Appendix: The Kirkwood–Buff equations for a binary mixture

Premises and notation

A classical fluid of two neutral, non-reacting species, 1 and 2, is in equilibrium at temperature T and pressure P. It forms one homogeneous, isotropic phase in the absence of external fields. The number densities are ρ₁ and ρ₂, their sum is ρ, and the mole fractions are xᵢ = ρᵢ/ρ. Boltzmann's constant is k, Avogadro's constant is N_A, and R = N_A k. The chemical potentials μᵢ are taken per molecule, as are the partial volumes vᵢ = ∂V/∂Nᵢ, defined at fixed T, P and number of molecules of the other species. The isothermal compressibility is κ_T = −(1/V) ∂V/∂P at fixed T, N₁ and N₂. Every differential below is taken at constant T.

The position of a molecule is its centre of mass; orientations and internal coordinates are averaged over. The pair distribution function gᵢⱼ(r) is defined so that ρᵢρⱼgᵢⱼ(r) is the mean density of pairs of distinct molecules, one of species i and one of species j, at two points a distance r apart. It is the function of the infinite fluid: the limit of infinite size is taken before any integration over r. The Kirkwood–Buff integrals are

Gᵢⱼ = ∫₀^∞ [gᵢⱼ(r) − 1] 4πr² dr.   (1)

They have the dimension of a volume, and G₁₂ = G₂₁. Three premises are used.

(a) The integrals (1) converge absolutely.

(b) The forces are of short range, so that a large region is coupled to the surrounding fluid through surface terms. Per unit volume, its number fluctuations then tend to those of the grand canonical ensemble as the region grows.

(c) The state is strictly stable: in that limit, every non-trivial linear combination of N₁ and N₂ has a positive variance per unit volume.

Problem 1. Number fluctuations from pair correlations

A sphere of radius a and volume V is marked out in the fluid. It contains Nᵢ molecules of species i, with deviations δNᵢ = Nᵢ − ⟨Nᵢ⟩ from the mean. Find the limit Bᵢⱼ of ⟨δNᵢδNⱼ⟩/V for large a.

Solution. The number of ordered pairs of distinct molecules in the sphere is N₁N₂ for unlike species and Nᵢ(Nᵢ − 1) for like species. With the Kronecker symbol δᵢⱼ, both cases read NᵢNⱼ − δᵢⱼNᵢ. The mean of this number is the pair density integrated over two points s and s′ of the sphere. Subtracting ⟨Nᵢ⟩⟨Nⱼ⟩ = ρᵢρⱼV² gives

⟨δNᵢδNⱼ⟩ = δᵢⱼρᵢV + ρᵢρⱼ ∫∫ [gᵢⱼ(|s − s′|) − 1] d³s d³s′.

At a fixed separation vector of length r, the remaining integration runs over the volume shared by the sphere and a copy displaced by r. For r ≤ 2a this volume consists of two caps. It equals 2π times the integral of a² − z² from z = r/2 to z = a, which is V f(r) with

f(r) = 1 − 3r/(4a) + r³/(16a³).

For r > 2a the spheres do not overlap and f = 0. Hence

⟨δNᵢδNⱼ⟩/V = δᵢⱼρᵢ + ρᵢρⱼ ∫₀^∞ f(r) [gᵢⱼ(r) − 1] 4πr² dr.   (2)

Being a volume fraction, f lies between 0 and 1, and it tends to 1 at every fixed r as a grows. By premise (a) the dominated convergence theorem applies, and the integral in (2) tends to Gᵢⱼ. The result is the symmetric matrix

Bᵢⱼ = δᵢⱼρᵢ + ρᵢρⱼGᵢⱼ.   (3)

Problem 2. Fluctuations as a response

Express the change of the densities under small changes of the chemical potentials through the Gᵢⱼ.

Solution. With Z(N₁, N₂, V, T) the canonical partition function, the grand partition function is

Ξ = Σ Z(N₁, N₂, V, T) exp[(μ₁N₁ + μ₂N₂)/kT],

summed over N₁ and N₂. The probability of a pair of particle numbers is its term in the sum divided by Ξ. Applying kT ∂/∂μⱼ, at fixed V and fixed other chemical potential, multiplies each term by Nⱼ. Therefore kT ∂(ln Ξ)/∂μⱼ = ⟨Nⱼ⟩. The same operation on the quotient that defines ⟨Nᵢ⟩ gives ⟨NᵢNⱼ⟩ from the numerator and −⟨Nᵢ⟩⟨Nⱼ⟩ from the denominator:

kT ∂⟨Nᵢ⟩/∂μⱼ = ⟨δNᵢδNⱼ⟩.

Dividing by V and using premise (b), we obtain

kT dρᵢ = Σⱼ Bᵢⱼ dμⱼ.   (4)

Insertion of (3) and division by ρᵢ turn this into

kT d(ln ρ₁) = (1 + ρ₁G₁₁) dμ₁ + ρ₂G₁₂ dμ₂,
kT d(ln ρ₂) = ρ₁G₁₂ dμ₁ + (1 + ρ₂G₂₂) dμ₂.   (5)

The accompanying change of pressure follows from the Gibbs–Duhem relation at constant temperature,

dP = ρ₁ dμ₁ + ρ₂ dμ₂.   (6)

Problem 3. Two positive combinations

Define

Δ = G₁₁ + G₂₂ − 2G₁₂,
η = ρ₁ + ρ₂ + ρ₁ρ₂Δ,
ζ = 1 + ρ₁G₁₁ + ρ₂G₂₂ + ρ₁ρ₂(G₁₁G₂₂ − G₁₂²).   (7)

Show that η and ζ are positive when both species are present.

Solution. For real b₁ and b₂, the sum Σᵢⱼ bᵢbⱼBᵢⱼ is the variance of b₁N₁ + b₂N₂ per unit volume. Premise (c) thus makes B positive definite, and its determinant is positive. From (3),

det B = ρ₁ρ₂[(1 + ρ₁G₁₁)(1 + ρ₂G₂₂) − ρ₁ρ₂G₁₂²] = ρ₁ρ₂ζ,

so ζ > 0. The choice b₁ = −ρ₂, b₂ = ρ₁ gives

⟨(ρ₁δN₂ − ρ₂δN₁)²⟩/V = ρ₂²B₁₁ − 2ρ₁ρ₂B₁₂ + ρ₁²B₂₂ = ρ₁ρ₂η,   (8)

so η > 0. We may therefore divide by either quantity.

Problem 4. The compressibility

Eliminate the chemical potentials between (4) and (6), and find κ_T.

Solution. Introduce two numbers y₁ and y₂ that solve Σⱼ Bᵢⱼyⱼ = ρᵢ. Substituting this expression for ρᵢ in (6), and using the symmetry of B and then (4), we find

dP = Σⱼ yⱼ Σᵢ Bⱼᵢ dμᵢ = kT (y₁ dρ₁ + y₂ dρ₂).   (9)

After division by ρᵢ, the equations for the yⱼ are

(1 + ρ₁G₁₁) y₁ + ρ₂G₁₂ y₂ = 1,
ρ₁G₁₂ y₁ + (1 + ρ₂G₂₂) y₂ = 1.

Their determinant is ζ, and Cramer's rule gives

y₁ = [1 + ρ₂(G₂₂ − G₁₂)]/ζ,   y₂ = [1 + ρ₁(G₁₁ − G₁₂)]/ζ.

Multiplying by ρ₁ and ρ₂ respectively and adding yields ρ₁y₁ + ρ₂y₂ = η/ζ.

Now compress a macroscopic sample at fixed N₁ and N₂. Each density changes by dρᵢ = −ρᵢ dV/V, so (9) becomes dP = −kT (η/ζ) dV/V. By the definition of the compressibility,

kT κ_T = ζ/η.   (10)

This is the first Kirkwood–Buff equation. The product kT κ_T is a volume, which we abbreviate as θ. It is positive by Problem 3.

Problem 5. The partial volumes

Find v₁ and v₂, and derive a sum rule that links them to the Gᵢⱼ and to θ.

Solution. When molecules are added to a sample and its volume changes, the densities change by dρᵢ = (dNᵢ − ρᵢ dV)/V. At constant pressure the right side of (9) vanishes, which requires

y₁ dN₁ + y₂ dN₂ = (ρ₁y₁ + ρ₂y₂) dV = dV/θ.

The coefficient of dNᵢ in dV is the partial volume, so vᵢ = θyᵢ. The factor ζ cancels, leaving the second Kirkwood–Buff equation and its counterpart for the other species:

v₁ = [1 + ρ₂(G₂₂ − G₁₂)]/η,
v₂ = [1 + ρ₁(G₁₁ − G₁₂)]/η.   (11)

Define the volume fractions φᵢ = ρᵢvᵢ. Equations (7) and (11) give φ₁ + φ₂ = 1, in agreement with Euler's theorem V = N₁v₁ + N₂v₂.

Since vᵢ = θyᵢ, the equations that define the yᵢ become Σᵢ Bⱼᵢvᵢ = θρⱼ. Inserting (3) and dividing by ρⱼ gives the sum rule

φ₁G₁ⱼ + φ₂G₂ⱼ = θ − vⱼ,   j = 1, 2.   (12)

The volume-weighted mean of the two integrals around a molecule is therefore negative whenever its partial volume exceeds θ.

Problem 6. The chemical potential at constant pressure

Find ∂μ₂/∂x₂ at constant T and P, and relate it to the fluctuations of composition.

Solution. At constant pressure, (6) gives dμ₁ = −(ρ₂/ρ₁) dμ₂. Equations (5) reduce to

kT d(ln ρ₁) = [−ρ₂/ρ₁ − ρ₂G₁₁ + ρ₂G₁₂] dμ₂,
kT d(ln ρ₂) = [1 + ρ₂G₂₂ − ρ₂G₁₂] dμ₂.

Subtracting the first from the second,

kT d ln(ρ₂/ρ₁) = (1 + ρ₂/ρ₁ + ρ₂Δ) dμ₂ = (η/ρ₁) dμ₂.

Because ρ₂/ρ₁ = x₂/(1 − x₂), the logarithm changes by dx₂/(x₁x₂). The derivative is thus kTρ/(x₂η). With η = ρ(1 + ρx₁x₂Δ), we arrive at the third Kirkwood–Buff equation,

(∂μ₂/∂x₂) at fixed T, P = kT/[x₂(1 + ρx₁x₂Δ)].   (13)

Define the thermodynamic factor Γ as x₂/kT times this derivative. Then

Γ = ρ/η = 1/(1 + ρx₁x₂Δ),   (14)

and Γ > 0 by Problem 3. An ideal mixture is defined by μ₂ = μ₂°(T, P) + kT ln x₂ at all compositions, where μ₂° belongs to the pure liquid. It has Γ = 1 and hence Δ = 0. Conversely, if Δ vanishes at all compositions, integration of (13) from x₂ = 1 returns the ideal form.

In a large region holding N = N₁ + N₂ molecules, the mole fraction fluctuates by δx₂ = (ρ₁δN₂ − ρ₂δN₁)/(ρ²V), to first order in the δNᵢ. Equation (8) then gives

⟨N⟩⟨δx₂²⟩ = ρ₁ρ₂η/ρ³ = x₁x₂/Γ.   (15)

A positive Δ therefore raises the composition fluctuations above the ideal value x₁x₂, and a negative Δ lowers them.

Problem 7. The inverse relations

Given ρ, the composition, κ_T, the partial volumes and Γ, find the three Gᵢⱼ.

Solution. Equation (14) fixes one combination at once:

Δ = (1 − Γ)/(ρx₁x₂Γ).   (16)

The first of equations (11) gives ρ₂(G₂₂ − G₁₂) = ηv₁ − 1 = ρv₁ − 1 + ρ₁ρ₂v₁Δ. Since ρ₁v₁ + ρ₂v₂ = 1, we have ρv₁ − 1 = ρ₂(v₁ − v₂). Dividing by ρ₂, and repeating the argument with the labels exchanged,

G₂₂ − G₁₂ = v₁ − v₂ + φ₁Δ,
G₁₁ − G₁₂ = v₂ − v₁ + φ₂Δ.   (17)

The sum rule (12) for j = 2 can be written G₁₂ + φ₂(G₂₂ − G₁₂) = θ − v₂. Together with (17) it determines G₁₂, and (17) then supplies the other two integrals. In terms of the weighted volume ṽ = φ₁v₁ + φ₂v₂,

G₁₁ = θ + ṽ − 2v₁ + φ₂²Δ,
G₂₂ = θ + ṽ − 2v₂ + φ₁²Δ,
G₁₂ = θ + ṽ − v₁ − v₂ − φ₁φ₂Δ.   (18)

For an ideal mixture the last terms vanish, but the three integrals still differ if v₁ ≠ v₂. In the limit x₂ → 0 with Δ finite, φ₁ tends to 1 and ṽ to v₁ = 1/ρ. The first line then becomes 1 + ρG₁₁ = ρkTκ_T, the compressibility equation of the pure liquid. The third becomes G₁₂ = θ − v₂, which links the solute–solvent integral to the partial volume at infinite dilution.

Problem 8. The composition around a molecule

Suppose that all gᵢⱼ equal 1 beyond a distance a_c. Find the mole fraction of species 1 among the neighbours of a molecule of species j, counted within the sphere of volume V_c = 4πa_c³/3 centred on it.

Solution. At distance r from the central molecule, the mean density of species i is ρᵢgᵢⱼ(r). By (1), the sphere holds on average ρᵢ(V_c + Gᵢⱼ) neighbours of that species. Thus ρᵢGᵢⱼ is their excess over the number in an equal volume of bulk fluid. Define the local mole fraction x₁(j) as the mean number of neighbours of species 1 divided by the mean number of all neighbours:

x₁(j) = x₁(V_c + G₁ⱼ)/(V_c + x₁G₁ⱼ + x₂G₂ⱼ).

Subtracting the bulk value gives

x₁(j) − x₁ = x₁x₂(G₁ⱼ − G₂ⱼ)/(V_c + x₁G₁ⱼ + x₂G₂ⱼ).   (19)

The denominator is the mean number of neighbours divided by ρ and is positive. The sign of the shift is therefore that of G₁ⱼ − G₂ⱼ, whatever the size of the sphere beyond a_c. By (17), this difference is v₂ − v₁ + φ₂Δ around species 1 and v₂ − v₁ − φ₁Δ around species 2. The term v₂ − v₁ favours the species of smaller partial volume around both centres. If both partial volumes are positive, so are φ₁ and φ₂, and a positive Δ then favours like neighbours.

Problem 9. A model liquid mixture

Let the Gibbs energy of a mixture be

𝒢 = N₁μ₁° + N₂μ₂° + kT(N₁ ln x₁ + N₂ ln x₂) + wN₁N₂/N.   (20)

The pure liquids have chemical potentials μᵢ°(T, P), volumes per molecule vᵢ° = ∂μᵢ°/∂P and compressibilities κᵢ. The interaction energy w is independent of pressure and composition. Find the quantities that enter (18).

Solution. Differentiation with respect to the particle numbers gives

μ₁ = μ₁° + kT ln x₁ + wx₂²,   μ₂ = μ₂° + kT ln x₂ + wx₁².

The last two terms of (20) do not depend on pressure, so V = ∂𝒢/∂P = N₁v₁° + N₂v₂°. The partial volumes are thus those of the pure liquids, vᵢ = vᵢ°. A second pressure derivative gives the compressibility:

1/ρ = x₁v₁ + x₂v₂,   κ_T = φ₁κ₁ + φ₂κ₂.   (21)

At fixed T and P, ∂μ₂/∂x₂ = kT/x₂ − 2wx₁. With χ = w/kT, the definition of Γ and equation (16) yield

Γ = 1 − 2χx₁x₂,   Δ = 2χ/(ρΓ).   (22)

Since x₁x₂ is at most 1/4, the requirement Γ > 0 is met at every composition if χ < 2. In that case Δ is finite at both ends of the composition range, and (18) can be evaluated there directly.

Problem 10. Cyclohexane and n-hexane at 298 K

Represent cyclohexane (1) and n-hexane (2) at T = 298 K by the model (20), with the following assumed round parameters at the working pressure:

molar volumes N_A v₁ = 110 cm³/mol and N_A v₂ = 130 cm³/mol;
compressibilities κ₁ = 1.1 GPa⁻¹ and κ₂ = 1.7 GPa⁻¹;
interaction energy N_A w = 300 J/mol.

All numbers that follow are results of this model and not properties of the real liquids. (i) Tabulate the Kirkwood–Buff integrals. (ii) Recover the thermodynamic properties of the equimolar mixture from its integrals. (iii) Find the local compositions in that mixture for an assumed radius a_c = 1.5 nm, and the composition at which the preference around species 2 changes sign.

Solution. We use molar units: volumes are multiplied by N_A and densities divided by it, so that the equations keep their form with R in place of k.

(i) The parameters give χ = 0.121, which is below 2, so Γ is positive at every composition. Equations (21) and (22), inserted in (18), give the table below. Δ and the Gᵢⱼ are in cm³/mol, and the first and last rows are the limits of infinite dilution.

x₂      Γ        Δ       G₁₁       G₂₂       G₁₂
0       1.000    26.6    -107.3    -120.6    -127.3
1/4     0.955    29.2    -98.9    -126.2    -127.1
1/2     0.939    30.9    -86.6    -129.1    -123.3
3/4     0.955    31.7    -71.2    -129.0    -116.0
1       1.000    31.5    -54.3    -125.8    -105.8

(ii) At x₂ = 1/2 the molar volume is 1/ρ = 120 cm³/mol, and the unrounded integrals give η/ρ = 1.0644. The three terms added to 1 in ζ are

ρ₁G₁₁ = -0.3607,   ρ₂G₂₂ = -0.5381,   ρ₁ρ₂(G₁₁G₂₂ − G₁₂²) = -0.0699,

so that ζ = 0.0313. Equation (10) gives θ = 3.53 cm³/mol, or κ_T = 1.425 GPa⁻¹, the value required by (21). Equations (11) return the partial molar volumes 110 and 130 cm³/mol.

Equation (13) gives ∂μ₂/∂x₂ = 4655 J/mol. This equals the direct derivative found in Problem 9 and lies below the ideal value RT/x₂ = 4955 J/mol. By (15), the variance of the composition exceeds that of an ideal mixture by 6.4 %.

(iii) The sphere has the molar volume V_c = 8510 cm³/mol. In the equimolar mixture, G₁₁ − G₁₂ = 36.8 cm³/mol and G₁₂ − G₂₂ = 5.82 cm³/mol. Equation (19) gives

x₁(1) − x₁ = 0.0011,   x₁(2) − x₁ = 1.7 × 10⁻⁴.

Both shifts are positive. Although Δ > 0, the neighbourhood of species 2 is enriched in species 1, because the volume difference d = v₂ − v₁ = 20 cm³/mol exceeds φ₁Δ = 14.2 cm³/mol.

At a general composition, (22) gives φ₁Δ = 2χv₁x₁/Γ, and (17) becomes

Γ(G₁₂ − G₂₂) = 2χd x₁² − 2χv₂x₁ + d.

This quadratic equals d > 0 at x₁ = 0. At x₁ = 1 it equals d − 2χv₁ = −6.64 cm³/mol, which is negative. It therefore has one zero between these ends, its smaller root:

x₁* = [v₂ − √(v₂² − 2d²/χ)]/(2d) = 0.714.

The other difference, G₁₁ − G₁₂ = d + φ₂Δ, is positive at every composition, since d and Δ are. In the model mixture, a cyclohexane molecule thus has surroundings enriched in cyclohexane throughout 0 < x₁ < 1. An n-hexane molecule has surroundings enriched in cyclohexane for x₁ below 0.714, and in n-hexane for x₁ above that value.

The difference G₁ⱼ − G₂ⱼ, which by (19) sets the preference for cyclohexane, falls with x₁ around both species, but it crosses zero only around n-hexane (j = 2), at x₁* = 0.714. The curves are those of the model at T = 298 K and χ = 0.121. In an ideal mixture with the same partial volumes both would lie on the horizontal line at d = 20 cm³/mol; the positive Δ raises the curve for cyclohexane by φ₂Δ and lowers that for n-hexane by φ₁Δ.

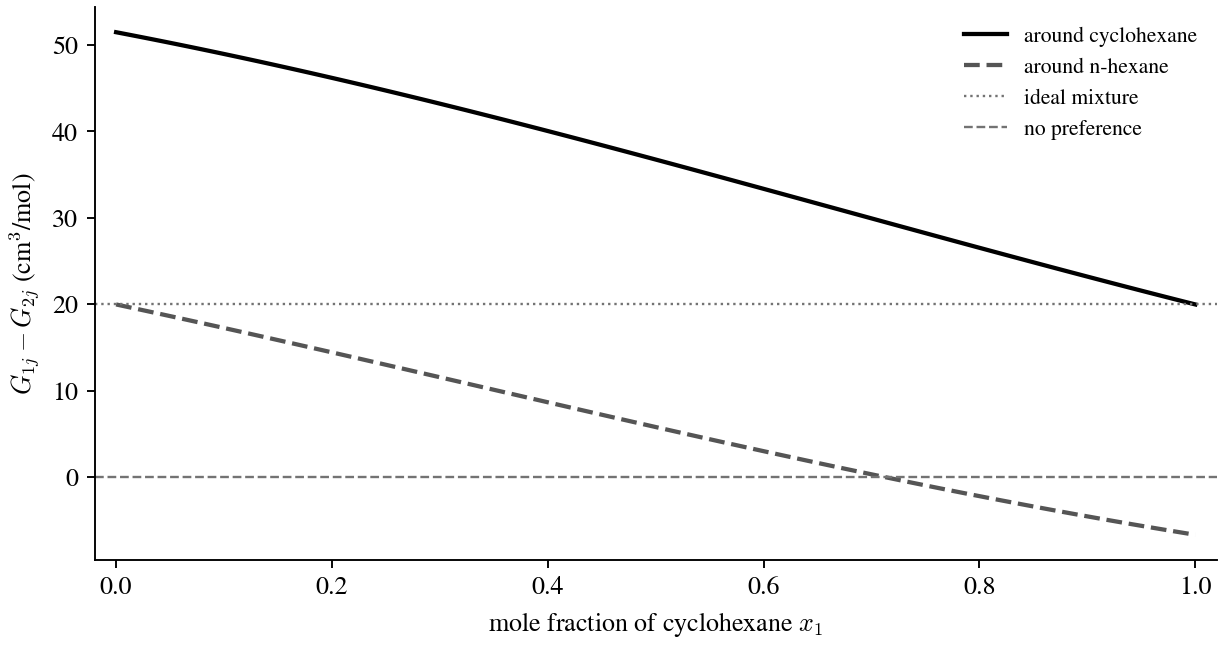

